# How fast can an evaporating meniscus feed a growing nickel wire?

A nozzle prints a wire through a liquid column of length $H$. Heating the substrate speeds up evaporation, which draws solution towards the wire. This guide finds the limiting growth speed $v$ and its scaling. Pause at each **Predict** before reading on.

## 1. The model

Let $z$ run from the nozzle, $z=0$, to the growth front, $z=H$. The premises are:

- The column has a uniform cross-section, equal to that of the wire, and a uniform diffusion coefficient $D$.
- The nozzle retracts at the growth speed, so $H$ is constant. All fluxes are measured in the frame of the front, positive towards the wire.
- Solvent leaves only at the front, so the flow speed $u>0$ is the same at every $z$.
- Nickel ions enter at concentration $c$, do not evaporate, and move by flow and diffusion alone; migration is suppressed.
- The deposit is dense, with molar volume $V_m$.
- $u$, $D$, $H$, $c$ and $V_m$ can be varied independently.

In steady state the molar nickel flux $N$ is the same at every $z$:

$$N=uC-D\frac{dC}{dz},\qquad v=V_mN .$$

**Predict:** which concentration at the front gives the fastest growth?

Multiply the flux equation by $e^{-uz/D}$ and integrate over the column. With $C(H)=C_w$,

$$N=\frac{u\left(c-C_w e^{-uH/D}\right)}{1-e^{-uH/D}} .$$

The flux falls as $C_w$ rises, and $C_w$ cannot be negative. The limit is therefore $C_w=0$:

$$\boxed{v=\frac{V_m c\,u}{1-e^{-uH/D}}}$$

## 2. Dimensional analysis

**Predict:** how many dimensionless groups govern $N$?

The five quantities $N,c,u,D,H$ involve three independent dimensions: amount, length and time. That leaves two groups, $NH/(Dc)$ and the Péclet number $x=uH/D$. With the dimensionless loading $\phi=V_mc$, the result becomes

$$v=\phi\,\frac{D}{H}\,G(x),\qquad G(x)=\frac{x}{1-e^{-x}} .$$

## 3. Weak flow: $x\ll1$

At zero flow the profile is a straight line from $c$ to zero, and $v=\phi D/H$.

**Predict:** does a weak flow add $\phi u$, or less?

Average the flux equation over the column:

$$N=\frac{Dc}{H}+u\bar C .$$

The straight profile has mean $\bar C=c/2$, so the first correction is half of $\phi u$. For the next term, write $G=\frac{x}{2}+\frac{x}{2}\coth\frac{x}{2}$. The second part is even in $x$, so there is no cubic term:

$$v=\phi\left[\frac DH+\frac u2+\frac{u^2H}{12D}+\dots\right].$$

## 4. Strong flow: $x\gg1$

**Predict:** will a longer column still slow the growth?

Expanding the denominator gives

$$v=\phi u\left(1+e^{-uH/D}+\dots\right).$$

The length survives only in exponentially small terms. The limiting profile shows why:

$$C(z)=c\,\frac{1-e^{-u(H-z)/D}}{1-e^{-uH/D}} .$$

For $x\gg1$, depletion is confined to a layer of thickness $D/u$ at the front. Lengthening the column adds liquid at nearly the inlet concentration. At the front itself $C=0$, so diffusion carries the whole flux there, even though flow sets its size.

## 5. Each parameter in turn

Each row varies one parameter and holds the others fixed.

| Parameter | Small end | Large end | Crossover |
|---|---|---|---|
| $u$ | $\phi(D/H+u/2)$ | $\phi u(1+e^{-uH/D})$ | $u=D/H$ |
| $H$ | $\phi(D/H+u/2)$ | $\phi u(1+e^{-uH/D})$ | $H=D/u$ |
| $D$ | $\phi u(1+e^{-uH/D})$ | $\phi(D/H+u/2)$ | $D=uH$ |
| $c$ | proportional to $c$ | proportional to $c$ | none |
| $V_m$ | proportional to $V_m$ | proportional to $V_m$ | none |

The crossovers are where the leading terms $\phi D/H$ and $\phi u$ are equal, that is, $x=1$. The last two rows have no corrections because $v$ is strictly linear in $c$ and in $V_m$.

**Predict:** at the crossover, does the true speed lie above or below the two equal limits?

It lies above them, by the factor $G(1)=e/(e-1)$, or 1.58. This is the largest ratio of the true speed to the larger limit: below $x=1$ the ratio is $G$, which increases with $x$; above it the ratio is $1/(1-e^{-x})$, which decreases.

How wide is the transition? Allow the true speed to exceed a limit by a fraction 0.1. The diffusion limit meets this tolerance up to $x=$ 0.194, and the flow limit meets it from $x=$ 2.40 upwards. The second bound is $\ln(1+1/\delta)$ for a tolerance $\delta$.

The true speed passes smoothly from the diffusion limit to the flow limit and stays above both, most visibly where they cross at $x=1$. The curves show $v$ and its two one-term limits, all divided by $\phi D/H$, against the Péclet number, so no separate values of $u$, $D$ or $H$ are needed. The vertical lines enclose the transition window for a tolerance of 0.1.

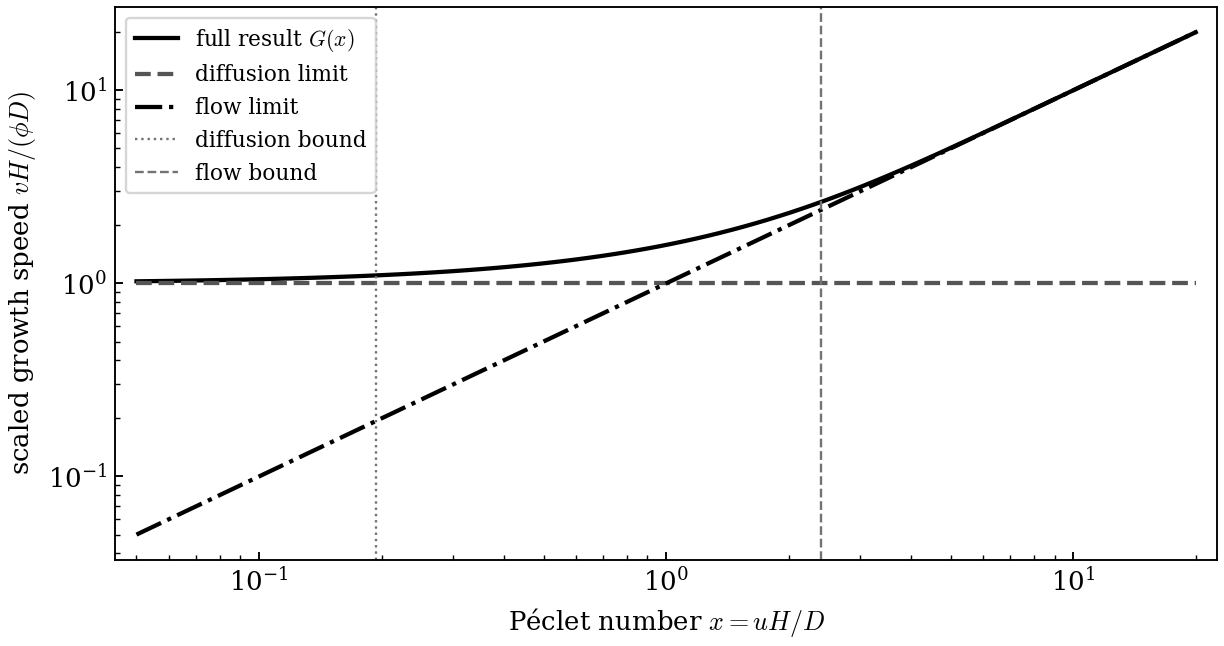

## 6. What does heating change?

Let heating raise both $u$ and $D$. For small fractional changes at fixed $H$, $c$ and $V_m$,

$$\frac{dv}{v}=(1-q)\frac{du}{u}+q\frac{dD}{D},\qquad q=\frac{x}{e^x-1}.$$

**Predict:** which matters more in strong flow, faster evaporation or faster diffusion?

The weight $q$ falls steadily from 1 to 0 as $x$ grows, so evaporation takes over. The weights are equal when $e^x=1+2x$, at $x=$ 1.26. This second crossover lies above $x=1$.

## 7. Numbers for a model nickel printer

Take $H=$ 5 µm and $c=$ 1000 mol/m³. The molar volume is assumed to be 7 cm³/mol, which gives $\phi=$ 0.00700. The flow speeds and diffusion coefficients in the first two rows below are also assumed. The resulting speeds belong to this model.

| Quantity | Cool substrate | Heated substrate |
|---|---|---|
| Assumed $u$ (µm/s) | 50 | 500 |
| Assumed $D$ (µm²/s) | 600 | 1200 |
| $x=uH/D$ | 0.417 | 2.08 |
| Diffusion limit $\phi D/H$ (µm/s) | 0.840 | 1.68 |
| Flow limit $\phi u$ (µm/s) | 0.350 | 3.50 |
| Full result $v$ (µm/s) | 1.03 | 4.00 |
| Crossover flow $D/H$ (µm/s) | 120 | 240 |
| Crossover length $D/u$ (µm) | 12 | 2.40 |
| Crossover diffusion $uH$ (µm²/s) | 250 | 2500 |

Heating moves the model from the diffusion side of $x=1$ to the flow side. Both states lie inside the transition window of section 5, so neither one-term limit meets that tolerance.

The leading corrections bring the estimates closer. For the cool substrate, $\phi(D/H+u/2)$ gives 1.01 µm/s. For the heated one, $\phi u(1+e^{-x})$ gives 3.94 µm/s.

**Predict:** $u$ rises by a factor of 10 and $D$ by a factor of 2. Does $v$ rise by their product?

No: it rises by a factor of 3.89. The benefit of faster diffusion depends on the flow. Raising $D$ alone at the cool flow speed multiplies $v$ by 1.81; the same change at the heated flow speed multiplies it by 1.12.

## 8. Last check: double the column

**Predict:** what happens to each speed if $H$ doubles while $u$ and $D$ stay fixed?

Since $1-e^{-2x}=(1-e^{-x})(1+e^{-x})$,

$$\frac{v(2H)}{v(H)}=\frac{1}{1+e^{-x}},$$

where $x$ is the original Péclet number. The ratio runs from one half in the diffusion limit to one in the flow limit. It is 0.603 for the cool substrate and 0.889 for the heated one: in this model, heating makes the growth speed less sensitive to the column length.